# Membrane potential of a charged layer: comments in the margin

The formula under comment gives the potential difference across a cation-exchanging layer between two brines of the same salt:

$$\psi\equiv\frac{F(\varphi_2-\varphi_1)}{RT}=\ln\frac{c_1(s_2+X)}{c_2(s_1+X)}+U\ln\frac{s_1+UX}{s_2+UX},$$

$$s_i=\sqrt{X^2+4c_i^2},\qquad U=\frac{D_+-D_-}{D_++D_-}.$$

**Conventions.** Brine 1 lies at $x<0$, the layer at $0<x<L$, brine 2 at $x>L$. The salt is fully dissociated into univalent ions, with concentrations $c_1$ and $c_2$ in the well-mixed brines. $X\ge 0$ is the amount of fixed negative charge, in moles of elementary charge per volume of pore water. Barred quantities belong to the pore water of the layer. $\varphi_1$ and $\varphi_2$ are the potentials of the brines themselves, so potentials of measuring electrodes are not included. The reduced potential is $f=F\varphi/RT$.

**Premises.** Temperature is uniform, the ions are ideal, and their standard chemical potentials are the same in layer and brine. $X$, $D_+>0$ and $D_->0$ are uniform in the layer. Both faces are in local equilibrium, the pore water is electroneutral and does not flow, and the electric current density is zero at every $x$.

## 1. Beside the symbol $s$: what does the square root count?

**Problem.** A face of the layer touches brine of concentration $c$. Find both ion concentrations just inside, and the sign of the potential step.

**Solution.** Equality of the electrochemical potentials across the face reads, for cation and anion,

$$\ln\bar c_++\bar f=\ln c+f,\qquad \ln\bar c_--\bar f=\ln c-f.$$

Adding the two removes the potential: $\bar c_+\bar c_-=c^2$. Electroneutrality adds $\bar c_+=\bar c_-+X$, hence

$$\bar c_-^2+X\bar c_--c^2=0.$$

The roots are $(-X\pm s)/2$ with $s=\sqrt{X^2+4c^2}$. The lower sign gives a negative concentration and is discarded, so

$$\bar c_-=\frac{s-X}{2},\qquad \bar c_+=\frac{s+X}{2}.$$

The sum of the two is $s$. The square root is therefore the total concentration of mobile ions in the pore water at that face.

The cation equation now gives the Donnan step, counted from brine to layer:

$$\bar f-f=\ln\frac{c}{\bar c_+}=\ln\frac{2c}{s+X}=-\operatorname{arsinh}\frac{X}{2c}.$$

For $X>0$ it is negative: the layer with fixed negative charge sits at a lower potential than the brine at its face.

## 2. Beside the first logarithm: why do the two steps not cancel?

**Problem.** Add the Donnan steps met on the way from brine 1 to brine 2. Show that for $c_1>c_2$ and $X>0$ their sum lies between $0$ and $\ln(c_1/c_2)$.

**Solution.** The path enters the layer at face 1 and leaves it at face 2. The second step is thus counted from layer to brine and changes sign:

$$\ln\frac{2c_1}{s_1+X}-\ln\frac{2c_2}{s_2+X}=\ln\frac{c_1(s_2+X)}{c_2(s_1+X)}.$$

This is the first logarithm of the formula. To find its sign, use $ds/d\ln c=4c^2/s=(s^2-X^2)/s$. Then

$$\frac{d}{d\ln c}\ln\frac{c}{s+X}=1-\frac{s-X}{s}=\frac{X}{s}.$$

For $X>0$ this slope lies between 0 and 1. Integrating it over $\ln c$ from $c_2$ to $c_1$ gives a sum between $0$ and $\ln(c_1/c_2)$. The steps cancel when $c_1=c_2$ or $X=0$. Otherwise the step at the dilute face is the larger in magnitude, because $\operatorname{arsinh}(X/2c)$ falls with $c$.

## 3. Beside the second logarithm: where did the concentration profile go?

**Problem.** Derive the potential difference between the inner sides of the two faces without solving for the profile. Does zero current mean that no salt moves?

**Solution.** The Nernst–Planck fluxes are

$$J_+=-D_+\left(\frac{d\bar c_+}{dx}+\bar c_+\frac{df}{dx}\right),\qquad J_-=-D_-\left(\frac{d\bar c_-}{dx}-\bar c_-\frac{df}{dx}\right).$$

Zero current means $J_+=J_-$. Since $X$ is uniform, the two concentration gradients are equal, and each is $\tfrac12\,ds/dx$. Solving for the field term gives

$$\frac{df}{dx}=-\frac{D_+-D_-}{D_+\bar c_++D_-\bar c_-}\,\frac12\frac{ds}{dx}.$$

With the concentrations from comment 1, the denominator is

$$D_+\bar c_++D_-\bar c_-=\frac{D_++D_-}{2}\,(s+UX),$$

and therefore

$$\frac{df}{dx}=-\frac{U}{s+UX}\,\frac{ds}{dx}.$$

The right side is the derivative of $-U\ln(s+UX)$. The integral depends on the end values $s_1$ and $s_2$, whatever smooth profile joins them:

$$\bar f_2-\bar f_1=U\ln\frac{s_1+UX}{s_2+UX}.$$

Neither a linear profile nor a constant field was assumed. The logarithm is well defined: $|U|<1$ and $s>X$ make $s+UX$ positive. A factor that multiplies $D_+$ and $D_-$ alike, such as one for winding pores, cancels in $U$.

Salt does move. Putting the field back into either flux gives

$$J_+=J_-=-\frac{D_+D_-\,s}{D_+\bar c_++D_-\bar c_-}\,\frac{d\bar c_-}{dx}.$$

The prefactor of the gradient is positive before the minus sign, so both ions flow together down the gradient of $\bar c_-$. The condition is one of zero charge transport, and the layer is not in equilibrium as a whole.

## 4. Beside the plus sign: one integral behind two logarithms

**Problem.** Assemble $\psi$ and show that it equals an integral of the difference of transport numbers $t_+-t_-$ in the layer.

**Solution.** The path from brine 1 to brine 2 consists of the step at face 1, the interior and the step at face 2. Comments 2 and 3 add up to the formula at the head of these notes. It can be written as a difference,

$$\psi=g(c_1)-g(c_2),\qquad g(c)=\ln\frac{c}{s+X}+U\ln(s+UX).$$

Differentiate with the slope of $s$ used in comment 2:

$$\frac{dg}{d\ln c}=\frac Xs+\frac{U(s^2-X^2)}{s(s+UX)}=\frac{X+Us}{s+UX}.$$

In pore water of uniform composition, an electric field drives a current of which the ions carry the fractions $t_\pm=D_\pm\bar c_\pm/(D_+\bar c_++D_-\bar c_-)$. Their difference is

$$t_+-t_-=\frac{D_+\bar c_+-D_-\bar c_-}{D_+\bar c_++D_-\bar c_-}=\frac{X+Us}{s+UX}.$$

The two expressions agree, so

$$\psi=\int_{c_2}^{c_1}(t_+-t_-)\,\frac{dc}{c}.$$

Here $c$ is the concentration of a brine that would be in Donnan equilibrium with the pore water having that value of $s$. Inside the layer it is a label for the local composition.

## 5. Beside the limits: how are the two ends joined?

**Problem.** Take $c_1>c_2$. Find $\psi$ at $X=0$ and for $X\to\infty$, the leading change near each end, and show that $\psi$ rises steadily between them. What follows when $U<0$?

**Solution.** At $X=0$ one has $s_i=2c_i$. The first logarithm vanishes and the free-junction value remains:

$$\psi(0)=U\ln\frac{c_1}{c_2}.$$

For $X\to\infty$ at fixed $c_i$, both ratios $s_i/X$ tend to 1. The second logarithm vanishes and the first gives the Nernst value for the cation:

$$\psi(\infty)=\ln\frac{c_1}{c_2}.$$

For the path between, set $r=X/s$, which rises with $X$ from 0 towards 1 at every $c>0$. Then

$$t_+-t_-=\frac{r+U}{1+Ur},\qquad \frac{d(t_+-t_-)}{dr}=\frac{1-U^2}{(1+Ur)^2}>0.$$

The integrand of comment 4 grows with $X$ at every $c$, and so does $\psi$. Each value between the two limits therefore belongs to one $X$.

Near $X=0$, $r\approx X/2c$ and $t_+-t_-\approx U+(1-U^2)r$. Integration gives

$$\psi\approx U\ln\frac{c_1}{c_2}+\frac{(1-U^2)X}{2}\left(\frac1{c_2}-\frac1{c_1}\right).$$

For large $X$, $1-r\approx 2c^2/X^2$. With $(1-U)/(1+U)=D_-/D_+$ this leads to

$$\psi\approx\ln\frac{c_1}{c_2}-\frac{D_-}{D_+}\,\frac{c_1^2-c_2^2}{X^2}.$$

If $U<0$, the free junction and the Nernst limit have opposite signs, and $\psi$ passes through zero at one fixed charge $X_0$. The integrand vanishes where $r=-U$, that is at $X=2c|U|/\sqrt{1-U^2}$. If $X$ is below this value for $c=c_2$, the integrand is negative over the whole range. If $X$ is above it for $c=c_1$, the integrand is positive over the whole range. Hence

$$\frac{2|U|c_2}{\sqrt{1-U^2}}<X_0<\frac{2|U|c_1}{\sqrt{1-U^2}}.$$

Setting the small-$X$ expression to zero gives the estimate

$$X_0\approx\frac{-2U\ln(c_1/c_2)}{(1-U^2)(1/c_2-1/c_1)}.$$

## 6. Beside the application: a shale layer between NaCl brines

**Problem.** A model shale layer separates NaCl brines of 1000 mol/m³ (brine 1) and 100 mol/m³ (brine 2) at 298.15 K. Its assumed parameters are a grain density $\rho=$ 2600 kg/m³, a water-filled porosity $n=$ 0.2, and an exchange capacity $Q=$ 0.1 mol of negative charge per kg of grains. The diffusion coefficients in the pore water are also assumed: $D_+=$ 1.3 × 10⁻⁹ m²/s for Na⁺ and $D_-=$ 2.0 × 10⁻⁹ m²/s for Cl⁻.

(a) Find $X$ and the membrane potential, split into its three parts.
(b) At which $X$ would the potential vanish?
(c) A second layer of the same grains, with the same $D_+$ and $D_-$, shows a made-up reading $\varphi_2-\varphi_1=$ 30 mV between the same brines. Find its porosity.

**Solution.** (a) The capacity refers to grain mass, whereas $X$ refers to pore water. A unit volume of layer holds a grain mass $\rho(1-n)$ and a water volume $n$. If all sites face the pore water,

$$X=\frac{\rho(1-n)Q}{n},$$

which is 1040 mol/m³. The other inputs of the formula are $U=$ −0.212, $s_1=$ 2250 mol/m³, $s_2=$ 1060 mol/m³ and $RT/F=$ 25.7 mV.

| Part of the path | Expression, times $RT/F$ | Value (mV) |
|---|---|---|
| Brine 1 into layer | $\ln[2c_1/(s_1+X)]$ | −12.8 |
| Interior | $U\ln[(s_1+UX)/(s_2+UX)]$ | −4.83 |
| Layer into brine 2 | $\ln[(s_2+X)/2c_2]$ | 60.4 |
| Sum $\varphi_2-\varphi_1$ | $\psi$ | 42.8 |

The dilute brine is positive. The interior part is negative, since the assumed $D_-$ exceeds $D_+$: the anion tends to run ahead towards the dilute side, and the field that holds it back lowers the potential there. The Donnan steps outweigh this. For the same brines the limits of comment 5 are −12.5 mV at $X=0$ and 59.2 mV for $X\to\infty$, and the model layer lies between them.

(b) The two limits have opposite signs, so a zero exists. Solving $\psi(X_0)=0$ numerically gives $X_0=$ 113 mol/m³. The bounds of comment 5 are 43.4 and 434 mol/m³, and the small-$X$ estimate is 114 mol/m³. A layer of this model with $X<X_0$ makes the dilute brine negative; one with $X>X_0$ makes it positive.

(c) The reading lies between the two limits, so one $X$ belongs to it. The numerical root of the formula is $X=$ 554 mol/m³. Solving the relation of part (a) for the porosity,

$$n=\frac{\rho Q}{X+\rho Q},$$

gives $n=$ 0.319. The second layer holds more water per grain mass than the first. Its fixed charge is more dilute, and its potential is accordingly further from the Nernst value.

Compared with its free-junction and Nernst limits, the membrane potential from the full formula is plotted against $X$ for the same brines of 1000 and 100 mol/m³ at 298.15 K, with $U=$ −0.212 held fixed. The curve leaves the lower limit, changes sign at $X_0=$ 113 mol/m³ and levels off towards the upper one. Both layers lie on the rising part between the limits, the second below the first.

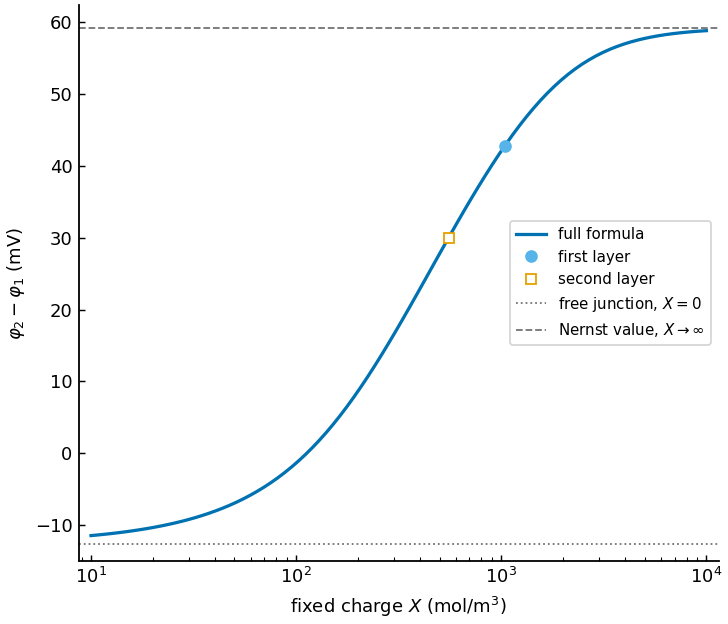

